Limits and scaling of the Langevin function and the Debye equation

1. Model and conventions

An electric field polarises a gas of polar molecules in two ways: it distorts each molecule, and it aligns the permanent dipoles against thermal motion. Both contributions enter the static relative permittivity ε of the gas.

Units are SI. The symbol k is Boltzmann's constant, N_A is Avogadro's constant, R = N_A k, and ε₀ is the vacuum permittivity. The premises are:

(a) Each molecule is a rigid linear rotor with a permanent dipole moment μ along its axis and an isotropic polarisability α. Neither depends on field or temperature.

(b) The gas is in equilibrium at temperature T in a static, uniform field. Its pressure p and number density n obey p = nkT.

(c) The molecules orient independently, each in the Lorentz local field E = E_m + Π/(3ε₀). Here E_m is the macroscopic field and Π = ε₀(ε − 1)E_m is the dipole moment per volume.

(d) Rotation is classical. Section 7 replaces this premise by quantum levels of energy BJ(J + 1), with J = 0, 1, 2, …

The numbers refer to a model of HCl process gas with the given moment μ = 1.11 D, or 3.70 × 10⁻³⁰ C·m, between 200 and 600 K. We assume a polarisability volume α′ = α/(4πε₀) = 2.5 Å³ and a rotational temperature T_r = B/k = 15 K, so all numerical results are the model's. The operating point is p = 100 kPa and E = 10 kV/cm.

2. Dimensional analysis

The response depends on seven quantities: μ, α, E, kT, n, ε₀ and B. Their dimensions are built from three independent ones, namely energy, charge and length. By the Buckingham π theorem, ε is a function of four dimensionless groups. We choose

x = μE/(kT), field energy over thermal energy,
y = μ²/(3αkT), orientational over induced response,
u = n(α + μ²/(3kT))/(3ε₀), strength of the collective field,
σ = B/(kT) = T_r/T, rotational quantum over thermal energy.

For a classical dipole, the mean orientational moment depends on μ, E and kT, so it has the form μ times a function of x. Reversing the field reverses the moment, so that function is odd. Its linear term gives a moment proportional to μ²E/(kT). Dimensions and symmetry thus fix the 1/T law, and the thermal average supplies its coefficient.

3. The field parameter x

Let θ be the angle between dipole and field. The energy of a molecule is

U = −μE cos θ − αE²/2.

The second term is independent of θ. It cancels from orientational averages and adds an induced moment αE. Integrating the Boltzmann factor over the angular momenta leaves the measure sin θ dθ times a constant. With c = cos θ, the orientational partition function, normalised to 1 at zero field, is

Z = ½ ∫ exp(xc) dc = (sinh x)/x,

where c runs from −1 to 1. Differentiating ln Z with respect to x gives the mean of c, and hence the Langevin function L:

⟨μ cos θ⟩ = μL(x),  L(x) = coth x − 1/x.  (1)

The derivative dL/dx is the variance of cos θ, which is positive, so L rises monotonically.

Small x. Expanding the logarithm gives ln Z = x²/6 − x⁴/180 + …, and therefore

L(x) = x/3 − x³/45 + … = (x/3)(1 − x²/15 + …).  (2)

The coefficient 1/3 is the mean of cos²θ over a sphere. The leading correction lowers the response by the fraction x²/15. A shortfall of 1 % is predicted at x = 0.387; solving with the full function (1) gives x = 0.390.

Large x. Since coth x = 1 + 2/(exp(2x) − 1),

L(x) = 1 − 1/x + 2 exp(−2x) + ….  (3)

The 1/x term follows from equipartition. Near alignment the energy cost is μEθ²/2, shared between two tilt directions, so ⟨θ²⟩ = 2/x and ⟨cos θ⟩ ≈ 1 − ⟨θ²⟩/2 = 1 − 1/x.

Crossover. The asymptotes x/3 and 1 meet at x = 3, where L = 0.672. The crossover field 3kT/μ is proportional to temperature. At 300 K it is 33.6 MV/cm, and the 1 % shortfall occurs at 4.36 MV/cm. The operating field gives x = 8.94 × 10⁻⁴ at that temperature, well inside the linear regime.

4. The Debye equation

The total mean moment along the field is m = αE + μL(x). For x ≪ 1, equation (2) gives

m = (α + μ²/(3kT))E.

Then Π = nm = 3ε₀uE. Premise (c) also gives E = E_m(ε + 2)/3. Inserting this and Π = ε₀(ε − 1)E_m yields

(ε − 1)/(ε + 2) = u.  (4)

Define the molar polarisation as P = (N_A/n)(ε − 1)/(ε + 2), a volume per mole. The density cancels, leaving the Debye equation:

P = (N_A/(3ε₀))(α + μ²/(3kT)) = A + C/T,  (5)

A = N_A α/(3ε₀),  C = N_A μ²/(9ε₀k).

A Debye plot of P against 1/T is therefore a straight line. Its intercept gives α = 3ε₀A/N_A and its slope gives μ = √(9ε₀kC/N_A). For the model gas, A = 6.31 cm³/mol and C = 7500 cm³·K/mol. Equations (4) and (5) give the following points, with ε at the operating pressure.

T (K) | 1/T (1/K) | y | P (cm³/mol) | ε − 1
200 | 0.00500 | 5.95 | 43.8 | 0.00793
300 | 0.00333 | 3.97 | 31.3 | 0.00377
400 | 0.00250 | 2.97 | 25.1 | 0.00226
500 | 0.00200 | 2.38 | 21.3 | 0.00154
600 | 0.00167 | 1.98 | 18.8 | 0.00113

5. The polarity parameter y

Equation (5) can be written P = A(1 + y), with y = T*/T and T* = C/A = μ²/(3αk). The orientational share of P is w = y/(1 + y). Differentiation shows that this share also sets the temperature sensitivity:

d ln P/d ln T = −w.

Small y. The induced moment dominates. P tends to the constant A, with relative correction y.

Large y. Orientation dominates. Writing P = (C/T)(1 + 1/y) shows a 1/T law with relative correction 1/y.

Crossover. The two contributions are equal at T = T*, which scales as μ²/α and is 1190 K for the model gas. The whole working range lies below T*, on the orientational side: w falls from 0.856 at 200 K to 0.665 at 600 K.

6. The density parameter u

By premise (b), u = pP/(RT). Solving equation (4) gives

ε − 1 = 3u/(1 − u) = 3u(1 + u + u² + …).  (6)

The series is a feedback sum. The polarisation obeys Π = 3ε₀uE_m + uΠ, so u is the loop gain of the local field.

Small u. The leading term, ε − 1 = 3pP/(RT), also results from setting E = E_m. In this limit the Lorentz term contributes the relative correction u. At fixed pressure, ε − 1 scales as 1/T² for y ≫ 1 and as 1/T for y ≪ 1. At 300 K the operating point has u = 0.00126, and u reaches 0.01 at 0.796 MPa.

Large u. Rewriting equation (6) as ε = 3/(1 − u) − 2 shows a pole at u = 1, produced by the feedback in premise (c). For u ≥ 1 the linear equation has no solution with Π parallel to E_m, so equation (6) is restricted to u < 1.

Crossover. The collective field Π/(3ε₀) equals E_m at u = 1/2, where ε = 4. The corresponding model density is N_A/(2P), or 9.61 × 10²¹ cm⁻³ at 300 K. The operating density at that temperature is 2.41 × 10¹⁹ cm⁻³.

7. The quantum parameter σ

Now take the levels BJ(J + 1), each with sublevels M = −J, …, J, in the limit of weak field. The perturbation −μE cos θ conserves M and connects J to J ± 1, so there is no first-order shift. The recurrence relation of the spherical harmonics gives

|⟨J + 1, M| cos θ |J, M⟩|² = ((J + 1)² − M²)/((2J + 1)(2J + 3)).

Summed over M, this equals (J + 1)/3. The gap between the two levels is 2B(J + 1). In second-order perturbation theory, each adjacent pair therefore lowers the summed energies of its lower level by μ²E²/(6B) and raises those of its upper level by the same amount, independently of J.

Every level with J ≥ 1 belongs to two pairs, and its two summed shifts cancel. The level J = 0 keeps the shift −μ²E²/(6B). Its population is 1/Q, where

Q = Σ (2J + 1) exp(−σJ(J + 1)),

summed over all J. The orientational free energy per molecule thus changes by −μ²E²/(6BQ). Minus its derivative with respect to E is the mean moment μ²E/(3BQ), so

P = A + (C/T)G(σ),  G(σ) = 1/(σQ).  (7)

Small σ. Call the summand f(J) and apply the Euler–Maclaurin formula:

Q = ∫ f dJ + f(0)/2 − f′(0)/12 + f‴(0)/720 − ….

The integral from 0 to ∞ is 1/σ. Also f(0) = 1, f′(0) = 2 − σ and f‴(0) = −12σ + O(σ²), while higher odd derivatives start at order σ² or beyond. Collecting terms gives the asymptotic series

Q = 1/σ + 1/3 + σ/15 + …,  G = 1 − σ/3 + 2σ²/45 − ….  (8)

The Debye equation is recovered as σ → 0, and the leading correction lowers its orientational term by the fraction σ/3. For the model gas, G = 0.9752 at 200 K and 0.9917 at 600 K.

Large σ. Here Q = 1 + 3 exp(−2σ) + …, so

P = A + (C/T_r)(1 − 3 exp(−2σ) + …).

The 1/T growth ends in a plateau, with B taking the place of kT.

Crossover. The classical line meets the plateau at σ = 1, or T = T_r, where G = 0.705.

Temperature takes the model gas through three regimes, seen in the logarithmic plot of P at fixed μ = 1.11 D, α′ = 2.5 Å³ and T_r = 15 K. Below T_r, equation (7) levels off at A + C/T_r = 507 cm³/mol while the Debye equation keeps rising on cooling; well above T_r the two merge and at first follow the orientational term C/T. That term crosses the induced term A at T* = 1190 K, beyond which P tends to A.

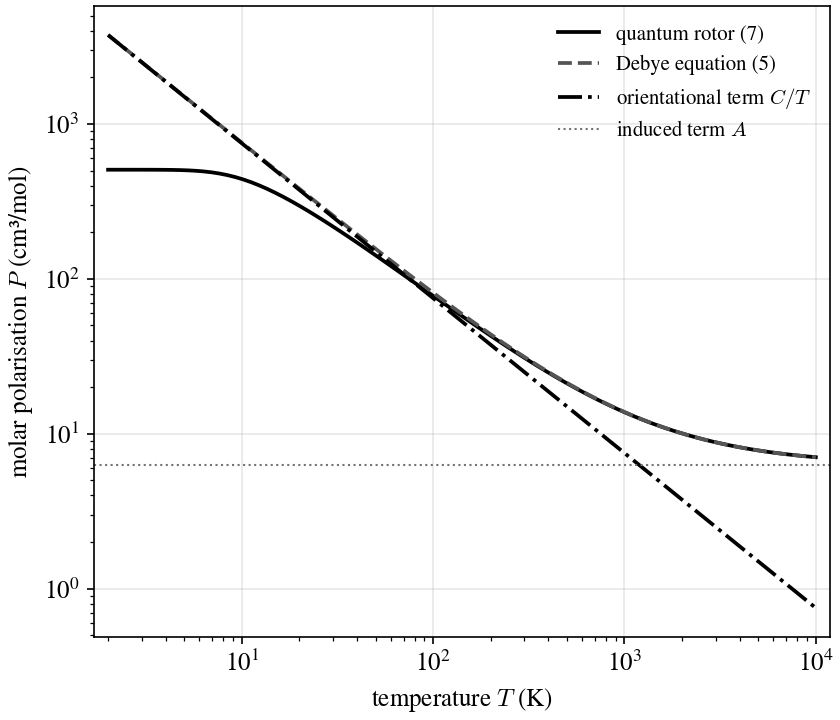

8. Comparing the corrections

Saturation and quantisation act on the orientational share w of the response, while feedback acts on all of it. Keeping the first order in each of x², σ and u, and dropping their products, equations (2), (6) and (8) combine into

ε − 1 ≈ 3u(1 + u − wσ/3 − wx²/15).  (9)

Under premises (a) to (c), the Debye equation for a dilute gas therefore holds for x ≪ 1, σ ≪ 1 and u ≪ 1, at any y. At the operating point the three relative corrections have these magnitudes:

T (K) | rotation, wσ/3 | density, u | saturation, wx²/15
200 | 0.0214 | 0.00264 | 1.03 × 10⁻⁷
300 | 0.0133 | 0.00126 | 4.25 × 10⁻⁸
600 | 0.00554 | 3.77 × 10⁻⁴ | 8.85 × 10⁻⁹

In each row the rotational correction is the largest and saturation is the smallest.

The saturation term equals the rotational term when x² = 5σ, that is at E = √(5BkT)/μ. At 300 K this field is 5.59 MV/cm. The density term has the opposite sign to the rotational term and cancels it in equation (9) when u = wσ/3. At the same temperature this requires p = 1.06 MPa.

9. Reading the Debye plot

Draw a straight line through the points at T₁ = 200 K and T₂ = 600 K, with molar polarisations P₁ and P₂. Its intercept is (T₂P₂ − T₁P₁)/(T₂ − T₁). A relative error in P₂ is therefore magnified in A by the factor (1 + T*/T₂)T₂/(T₂ − T₁), which is 4.47 here. The factor grows with μ²/α, so a more polar gas demands more accurate data for the same relative accuracy in α.

Quantised rotation adds a systematic bias. To first order in σ, equations (7) and (8) give the parabola

P = A + C/T − CT_r/(3T²).

Its chord through the two end points has

slope = C[1 − (T_r/3)(1/T₁ + 1/T₂)],
intercept = A + CT_r/(3T₁T₂).

Because μ goes as the square root of the slope, reading this chord with equation (5) underestimates μ by the fraction (T_r/6)(1/T₁ + 1/T₂), or 1.7 %. It overestimates α by the fraction T*T_r/(3T₁T₂), or 5.0 %. Using the full sum Q at both ends gives apparent values μ = 1.092 D and α′ = 2.622 Å³, against the inputs 1.11 D and 2.5 Å³.

Equation (8) also shows how to remove the bias. Since TσQ = T + T_r/3 + O(T_r²/T), equation (7) becomes, to first order in σ,

P = A + C/(T + T_r/3).

Plotting the same two points against 1/(T + T_r/3) returns μ = 1.110 D and α′ = 2.502 Å³.